\section*{Current-dependent kinetic inductance of a Ginzburg--Landau wire}

\subsection*{Premises and conventions}

I take a superconducting strip of length $\ell$, width $w$ and thickness $d$, with cross-section $S=wd$, and I ask what inductance a small signal sees on top of a dc bias current $I\ge 0$. The strip stands for a nanowire meander unfolded into a straight line, so the bends are not part of the model. At a fixed temperature below the transition I describe it by the Ginzburg--Landau free energy
\begin{equation}
F=S\int_0^\ell dx\left[\alpha|\psi|^2+\frac{\beta}{2}|\psi|^4+\frac{\hbar^2}{2m^*}\left|\partial_x\psi\right|^2\right],
\qquad \alpha<0,\quad \beta>0,
\label{eq:F}
\end{equation}
where $m^*$ is the mass assigned to a pair.

My premises are the following. The order parameter is constant over the cross-section and has no zeros. The vector potential is set to zero, so the energy of the magnetic field is left out and the inductance is the kinetic one. The whole current is supercurrent, with no normal current and no capacitance in parallel. Thermal and quantum fluctuations are left out. The contacts leave the amplitude free, which gives the boundary condition $\partial_x|\psi|=0$ at both ends.

I write $\psi=\psi_\infty f(x)\,e^{\mathrm{i}\chi(x)}$ with $\psi_\infty^2=|\alpha|/\beta$ and $f>0$. I take $e>0$ and choose the sign of the phase so that a positive gradient carries a positive current. With the phase difference $\theta=\chi(\ell)-\chi(0)$, the supercurrent and the Josephson relation for the voltage drop along the current are
\begin{equation}
I=\frac{2e\hbar S}{m^*}\,\psi_\infty^2 f^2\,\partial_x\chi,
\qquad
V=\phi_0\frac{d\theta}{dt},
\qquad
\phi_0=\frac{\hbar}{2e}.
\label{eq:IV}
\end{equation}
For a small signal $\delta I$ I define the differential inductance by $V=L\,d(\delta I)/dt$, which means
\begin{equation}
L=\phi_0\,\frac{\delta\theta}{\delta I}.
\label{eq:Ldef}
\end{equation}
This ratio depends on what the amplitude does during the signal. I write $L_s$ for the case in which $f$ follows the current through stationary states, and $L_f$ for the case in which $f$ is frozen at its dc-bias value.

The coherence length and the penetration depth are defined by $\xi^2=\hbar^2/(2m^*|\alpha|)$ and $\lambda^2=m^*/(4e^2\mu_0\psi_\infty^2)$, both at zero current and at the working temperature. From them I form scales of inductance, current and energy,
\begin{equation}
L_0=\frac{\mu_0\lambda^2\ell}{S},
\qquad
I_0=\frac{\phi_0 S}{\mu_0\lambda^2\xi},
\qquad
E_0=\frac{\alpha^2}{\beta}\,S\ell=\frac12L_0I_0^2 .
\label{eq:scales}
\end{equation}
They obey $L_0I_0=\phi_0\ell/\xi$. A source of constant current does the work $\int IV\,dt=\phi_0I\,\Delta\theta$ on the wire, so the potential to be minimised at fixed current is $G=F-\phi_0I\theta$. With $j=I/I_0$, $\kappa(x)=\xi\,\partial_x\chi$ and a prime for $\partial_x$, it reads
\begin{equation}
\frac{G}{E_0}=\int_0^\ell\frac{dx}{\ell}\left[-f^2+\frac12f^4+\xi^2f'^2+f^2\kappa^2-2j\kappa\right].
\label{eq:G}
\end{equation}

\subsection*{One mode, two variables}

I keep a single plane wave, $\psi=\psi_\infty f e^{\mathrm{i}qx}$ with constant $f$, and put $k=q\xi$. Then $\theta=k\ell/\xi$, and the functional becomes a polynomial in two real variables,
\begin{equation}
g(f,k)=\frac{G}{E_0}=-f^2+\frac12f^4+f^2k^2-2jk .
\label{eq:g}
\end{equation}
In these variables Eq.~\eqref{eq:Ldef} is $L/L_0=\delta k/\delta j$. Both variables are needed: if I fix $f=1$ once and for all, the minimum lies at $k=j$ and the inductance is $L_0$ at every current. The dependence on current therefore comes from the term $f^2k^2$, through which a phase gradient lowers the amplitude.

The derivatives are $\partial_fg=2f(f^2+k^2-1)$ and $\partial_kg=2(f^2k-j)$. For $f>0$ they vanish when
\begin{equation}
f^2=1-k^2,
\qquad
j=f^2k=k(1-k^2),
\qquad 0\le k<1 .
\label{eq:stat}
\end{equation}
The current rises from zero, passes through a maximum where $dj/dk=1-3k^2$ vanishes, and returns to zero as $k\to1$. The maximum defines the depairing current:
\begin{equation}
k_d=\frac{1}{\sqrt3},
\qquad
f_d^2=\frac23,
\qquad
I_d=\frac{2}{3\sqrt3}\,I_0 .
\label{eq:Id}
\end{equation}
I use $r=I/I_d$ for the reduced bias, so that $j^2=4r^2/27$. For $0<r<1$ there are two stationary states, a lower branch with $k<k_d$ and an upper branch with $k>k_d$. For $r>1$ the model has no stationary state with $f>0$.

The small-signal properties follow from the matrix of second derivatives of $g$. At a stationary state, with the variables in the order $(f,k)$ and with $1-k^2$ replaced by $f^2$, it is
\begin{equation}
H=\begin{pmatrix}4f^2&4fk\\[2pt]4fk&2f^2\end{pmatrix},
\qquad
\det H=8f^2\,(1-3k^2).
\label{eq:H}
\end{equation}

\subsection*{The two inductances}

I change the current by $\delta j$ and first let both variables move to the new stationary state. To first order,
\begin{equation}
H\begin{pmatrix}\delta f\\ \delta k\end{pmatrix}=\begin{pmatrix}0\\ 2\,\delta j\end{pmatrix}.
\label{eq:lin}
\end{equation}
The first row gives $\delta f=-(k/f)\,\delta k$, so the amplitude falls when the gradient grows. The second row is $\delta j=f^2\delta k+2fk\,\delta f$. Inserting the first row in the second, I get $\delta j=(f^2-2k^2)\,\delta k$, and hence
\begin{equation}
L_s=\frac{L_0}{1-3k^2}.
\label{eq:Ls}
\end{equation}
With the amplitude frozen I replace the first row by the constraint $\delta f=0$. The second row then gives $\delta j=f^2\delta k$, with $f^2$ taken at the dc bias, and
\begin{equation}
L_f=\frac{L_0}{1-k^2}.
\label{eq:Lf}
\end{equation}
Of the $3k^2$ in the denominator of $L_s$, one $k^2$ is the depletion of the condensate by the dc bias, which both cases share. The other $2k^2$ is the further depletion by the signal itself.

Two relations connect the results. Eliminating $k$ gives the first. For the second I note that Eq.~\eqref{eq:stat} makes $L_f/L_0=k/j$, so $L_f$ equals the ratio $\phi_0\theta/I$ along the stationary curve, while $L_s$ is the slope of that curve. Thus
\begin{equation}
\frac{3}{L_f}-\frac{1}{L_s}=\frac{2}{L_0},
\qquad
L_s=\frac{d}{dI}\left(I L_f\right).
\label{eq:rel}
\end{equation}

\subsection*{Closed form in the current}

To express the inductances through $I$, I have to solve the cubic in Eq.~\eqref{eq:stat}. I substitute $k=(2/\sqrt3)\sin u$ and use $\sin3u=3\sin u-4\sin^3u$. The cubic becomes $\sin3u=r$, and its two roots in the physical range are
\begin{equation}
k_-=\frac{2}{\sqrt3}\sin u,
\qquad
k_+=\frac{2}{\sqrt3}\sin\left(\frac{\pi}{3}-u\right),
\qquad
u=\frac13\arcsin r .
\label{eq:roots}
\end{equation}
As $r$ goes from 0 to 1, the angle $u$ goes from 0 to $\pi/6$, and the two roots meet at $k_d$. On the lower branch $1-3k^2=1-4\sin^2u=\cos3u/\cos u$ and $k/j=3\sin u/\sin3u$. Since $\cos3u=\sqrt{1-r^2}$, I obtain
\begin{equation}
\frac{L_s}{L_0}=\frac{\cos\left(\frac13\arcsin r\right)}{\sqrt{1-r^2}},
\qquad
\frac{L_f}{L_0}=\frac{3}{r}\,\sin\left(\tfrac13\arcsin r\right).
\label{eq:closed}
\end{equation}

For the power series I apply Lagrange's inversion theorem to $k=j/(1-k^2)$, whose factor $1/(1-k^2)$ is analytic and nonzero at $k=0$. The coefficient of $j^{2n+1}$ in $k$ is $1/(2n+1)$ times the coefficient of $k^{2n}$ in $(1-k^2)^{-(2n+1)}$, and the latter is $\binom{3n}{n}$. Differentiating the series for $k$ with respect to $j$ gives $L_s$, and dividing it by $j$ gives $L_f$:
\begin{equation}
\frac{L_s}{L_0}=\sum_{n=0}^\infty\binom{3n}{n}\left(\frac{4r^2}{27}\right)^n
=1+\frac49r^2+\frac{80}{243}r^4+\dots,
\label{eq:sers}
\end{equation}
\begin{equation}
\frac{L_f}{L_0}=\sum_{n=0}^\infty\frac{1}{2n+1}\binom{3n}{n}\left(\frac{4r^2}{27}\right)^n
=1+\frac{4}{27}r^2+\frac{16}{243}r^4+\dots
\label{eq:serf}
\end{equation}
The ratio of successive binomial coefficients tends to $27/4$, so both series converge for $r<1$. The terms of order $r^{2n}$ differ by the factor $2n+1$, as the second relation in Eq.~\eqref{eq:rel} requires, and for $n=1$ this is the factor 3 between $4/9$ and $4/27$. All terms are positive, so a truncated series is a lower bound on the inductance.

At the other end of the range, $\cos u\to\sqrt3/2$ and $1-r^2$ approaches $2(1-r)$. Equation~\eqref{eq:closed} then gives
\begin{equation}
\frac{L_s}{L_0}\sim\sqrt{\frac{3}{8(1-r)}},
\qquad
\frac{L_f}{L_0}\to\frac32
\qquad (r\to1).
\label{eq:edge}
\end{equation}
The inductance with a following amplitude diverges at $I_d$ as an inverse square root, while the frozen one rises by one half over the whole range. An intermediate point with simple values is $k^2=1/6$, where $r=5/(4\sqrt2)$, $L_s=2L_0$ and $L_f=6L_0/5$.

\subsection*{Stability and the passage between the two limits}

The eigenvalues of the matrix in Eq.~\eqref{eq:H} are
\begin{equation}
h_\pm=3f^2\pm\sqrt{f^4+16f^2k^2}.
\label{eq:eig}
\end{equation}
The larger one is positive, so the smaller one has the sign of the determinant, which is the sign of $1-3k^2$. The lower branch is therefore a local minimum of $g$, and the upper branch is a saddle. The determinant is also $8f^2L_0/L_s$, so the divergence of $L_s$ and the loss of stability are the same event, the vanishing of $h_-$. On the upper branch Eq.~\eqref{eq:Ls} gives a negative inductance.

To say when the amplitude follows and when it is frozen, I add one premise: it relaxes down the gradient of $g$ with a constant time $\tau$, according to $\tau\dot f=-\frac12\partial_fg$. The current is imposed, so $k=j/f^2$ at each instant, and
\begin{equation}
\tau\dot f=f\left(1-f^2-\frac{j^2}{f^4}\right).
\label{eq:relax}
\end{equation}
I linearise this equation and $k=j/f^2$ about a stationary state:
\begin{equation}
\tau\,\delta\dot f=-2(1-3k^2)\,\delta f-\frac{2k}{f}\,\delta j,
\qquad
\delta k=\frac{\delta j}{f^2}-\frac{2k}{f}\,\delta f .
\label{eq:linrelax}
\end{equation}
At constant current a disturbance on the upper branch grows exponentially, with the time constant $\tau/[2(3k^2-1)]$. On the lower branch it decays with the time constant
\begin{equation}
\tau_I=\frac{\tau}{2(1-3k^2)}=\frac{\tau}{2}\,\frac{L_s}{L_0}.
\label{eq:tauI}
\end{equation}

For a signal proportional to $e^{\mathrm{i}\omega t}$ on the lower branch, the first of Eqs.~\eqref{eq:linrelax} gives $\delta f=-(k/f)\,\delta j/[(1-3k^2)(1+\mathrm{i}\omega\tau_I)]$. I insert this in the second and use $L_s-L_f=2k^2L_0/[(1-k^2)(1-3k^2)]$ to find
\begin{equation}
L(\omega)=L_f+\frac{L_s-L_f}{1+\mathrm{i}\omega\tau_I},
\qquad
\operatorname{Re}L(\omega)=L_f+\frac{L_s-L_f}{1+\omega^2\tau_I^2}.
\label{eq:Lw}
\end{equation}
Hence $L_s$ is the limit $\omega\tau_I\to0$ and $L_f$ is the limit $\omega\tau_I\to\infty$ of one response function. The impedance $\mathrm{i}\omega L(\omega)$ is that of an inductor $L_f$ in series with a parallel pair, made of an inductor $L_s-L_f$ and a resistor
\begin{equation}
R=\frac{L_s-L_f}{\tau_I}=\frac{4k^2}{1-k^2}\,\frac{L_0}{\tau}.
\label{eq:R}
\end{equation}
The time $\tau_I$ diverges together with $L_s$, whereas $R$ tends to $2L_0/\tau$. At any fixed $\omega>0$ the real part of $L(\omega)$ therefore tends to $3L_0/2$ as $I\to I_d$. The divergence at $I_d$ belongs to the order of limits in which $\omega\to0$ is taken first.

\subsection*{Comparison with the full wire}

I now return to Eq.~\eqref{eq:G} and allow $f$ and $\kappa$ to be arbitrary functions of $x$. The Euler--Lagrange equations are
\begin{equation}
\xi^2f''+f\left(1-f^2-\kappa^2\right)=0,
\qquad
f^2\kappa=j .
\label{eq:EL}
\end{equation}
Constant $f$ and $\kappa$ that obey Eq.~\eqref{eq:stat} solve both equations and meet the condition $f'=0$ at the ends. The stationary states of the one-mode model are thus stationary states of the full functional. It remains to find out whether the discarded modes change the response or the stability.

I put $f(x)=f_0+a(x)$ and $\kappa(x)=k+c(x)$, with $f_0^2=1-k^2$. The first-order terms vanish, and the second-order terms of the integrand are $\xi^2a'^2+2f_0^2a^2+4f_0k\,ac+f_0^2c^2$. Completing the square in $c$, I get the second-order change of $G$,
\begin{equation}
\frac{G_2}{E_0}=\int_0^\ell\frac{dx}{\ell}\left[\xi^2a'^2+2(1-3k^2)\,a^2+(f_0c+2ka)^2\right].
\label{eq:G2}
\end{equation}
For $k<k_d$ this is positive for every nonzero pair $(a,c)$. For $k>k_d$ it is negative for constant $a$ and $c=-2ka/f_0$, a disturbance that lies within the one-mode model. The threshold at fixed current is therefore $k_d$ for any length $\ell$.

I can also let the disturbance vary across the strip, with the current fed uniformly over the end faces. The integrand then gains the terms $\xi^2|\nabla_\perp a|^2+\xi^2f_0^2|\nabla_\perp\delta\chi|^2$, which are not negative and vanish for the constant disturbance. The threshold of local stability is thus independent of $w/\xi$ as well.

To separate the modes I expand $a=\sum_na_n\cos(n\pi x/\ell)$ and $c=\sum_nc_n\cos(n\pi x/\ell)$ with $n\ge0$. With $p_n=n\pi\xi/\ell$ and the weights $W_0=1$ and $W_n=1/2$ for $n\ge1$, orthogonality gives
\begin{equation}
\frac{G_2}{E_0}=\sum_{n=0}^\infty W_n\left\{\left[p_n^2+2(1-3k^2)\right]a_n^2+(f_0c_n+2ka_n)^2\right\}.
\label{eq:modes}
\end{equation}
The term $n=0$ is one half of the quadratic form of $H$ in the variables $(a_0,c_0)$. A change of current adds $-2\,\delta j\,c_0$ to this sum, and the phase difference changes by $\delta\theta=c_0\ell/\xi$. The modes with $n\ge1$ are neither driven by the current nor seen in the voltage, and on the lower branch their minimum is at zero. This holds with $a$ free and with $a$ held at zero, so the one-mode inductances are exact for the functional \eqref{eq:G}.

Under the premises stated at the start, the general result for the uniform state $\psi\propto e^{\mathrm{i}qx}$ with $I<I_d$ and $q\xi<1/\sqrt3$ is then
\begin{equation}
\begin{aligned}
L_s&=\frac{L_0}{1-3q^2\xi^2}=L_0\left[1+\frac49\left(\frac{I}{I_d}\right)^2+\dots\right],\\
L_f&=\frac{L_0}{1-q^2\xi^2}=L_0\left[1+\frac{4}{27}\left(\frac{I}{I_d}\right)^2+\dots\right],
\end{aligned}
\label{eq:general}
\end{equation}
and the branch $q\xi>1/\sqrt3$ is unstable at fixed current.

The one-mode model and the full wire differ if I hold the phase difference fixed in place of the current. That constraint sets $c_0=0$, and the term $n=0$ becomes $2f_0^2a_0^2$, which is positive for all $k<1$. The one-mode model then shows no instability. In Eq.~\eqref{eq:modes}, however, $c_1$ is still free, and the choice $c_1=-2ka_1/f_0$ lowers the energy once $p_1^2+2(1-3k^2)<0$. The threshold at fixed phase difference is
\begin{equation}
k_c^2=\frac13+\frac{\pi^2\xi^2}{6\ell^2},
\label{eq:kc}
\end{equation}
which lies below 1 for $\ell>\pi\xi/2$. One added cosine mode thus gives the threshold of the full wire at fixed phase difference, and $k_c$ tends to $k_d$ as $\ell/\xi\to\infty$.

\subsection*{Numbers for a model meander}

I take a model of an NbN-type nanowire meander with thickness $d=5$~nm, width $w=100$~nm and unfolded length $\ell=500~\mu$m. For its superconducting parameters I assume the round values $\lambda=500$~nm, $\xi=6$~nm and $\tau=10$~ps. The results below are those of this model and are not properties of NbN.

Equation~\eqref{eq:scales} gives an inductance per square of $\mu_0\lambda^2/d=62.8$~pH, a total of $L_0=314$~nH, and $I_0=87.3~\mu$A. The depairing current is $I_d=33.6~\mu$A, and $L_s$ reaches $2L_0$ at $29.7~\mu$A. In the table I evaluate Eqs.~\eqref{eq:roots} and \eqref{eq:closed} on the lower branch and set each inductance beside its series cut after the quadratic term.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$r$ & $I$ ($\mu$A) & $q\xi$ & $L_s/L_0$ & $1+\frac49r^2$ & $L_f/L_0$ & $1+\frac{4}{27}r^2$\\
\hline
0.25 & 8.4 & 0.097 & 1.029 & 1.028 & 1.010 & 1.009\\
0.5 & 16.8 & 0.201 & 1.137 & 1.111 & 1.042 & 1.037\\
0.75 & 25.2 & 0.322 & 1.452 & 1.250 & 1.116 & 1.083\\
0.9 & 30.2 & 0.421 & 2.136 & 1.360 & 1.215 & 1.120\\
0.99 & 33.3 & 0.530 & 6.299 & 1.436 & 1.390 & 1.145\\
\hline
\end{tabular}
\end{center}

The quadratic form falls short of $L_s$ by 2.3\% at $r=0.5$ and by 36\% at $r=0.9$. For $L_f$ the shortfalls at the same currents are smaller, 0.47\% and 7.9\%. The ratio of the two increments is $(L_s-L_0)/(L_f-L_0)=3L_s/L_f$, which starts from 3 at zero bias and reaches 3.27 and 5.27 at these two currents.

At $r=0.9$ the two stationary states have $k_-=0.421$ and $k_+=0.721$. Equation~\eqref{eq:eig} gives $h_-=0.733$ for the first, a minimum, and $h_-=-0.613$ for the second, a saddle. A disturbance of the upper state grows with a time constant of 8.96~ps, and one of the lower state decays with $\tau_I=10.7$~ps.

In the lower state at this bias, $L_s=671$~nH, $L_f=382$~nH and $R=27.1~\mathrm{k}\Omega$. The real part of $L(\omega)$ lies halfway between its limits at the frequency $1/(2\pi\tau_I)=14.9$~GHz. By Eq.~\eqref{eq:Lw} it is 670~nH at $\omega/2\pi=1$~GHz, nearer to $L_s$, and 388~nH at 100~GHz, nearer to $L_f$.

The inductance in units of $L_0$ is plotted against the reduced bias up to $r=0.99$, for $L_s$ and $L_f$ with their quadratic forms and for $\operatorname{Re}L(\omega)$ at $\omega/2\pi=10$~GHz with $\tau=10$~ps. Near $I_d$, $L_s$ rises steeply and leaves its quadratic form far behind, while $L_f$ stays below $3L_0/2$. The curve at fixed frequency follows $L_s$ at low bias and falls away from it as $\tau_I$ grows, so it does not share the divergence.

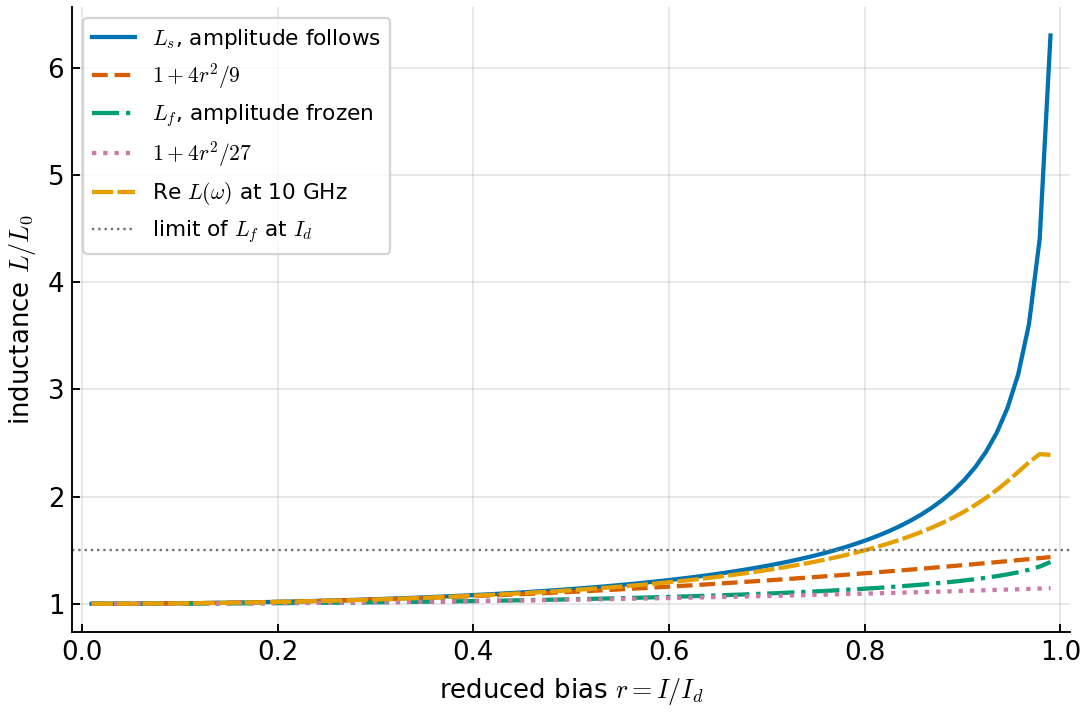

At fixed phase difference, Eq.~\eqref{eq:kc} puts the threshold of a short wire with $\ell=10\,\xi$ at $k_c=0.591$, against $k_d=0.577$. For the full length of the meander, $k_c$ exceeds $k_d$ by 0.36 parts per billion, so to this precision the uniform state loses its stability at $q\xi=1/\sqrt3$ under either kind of bias.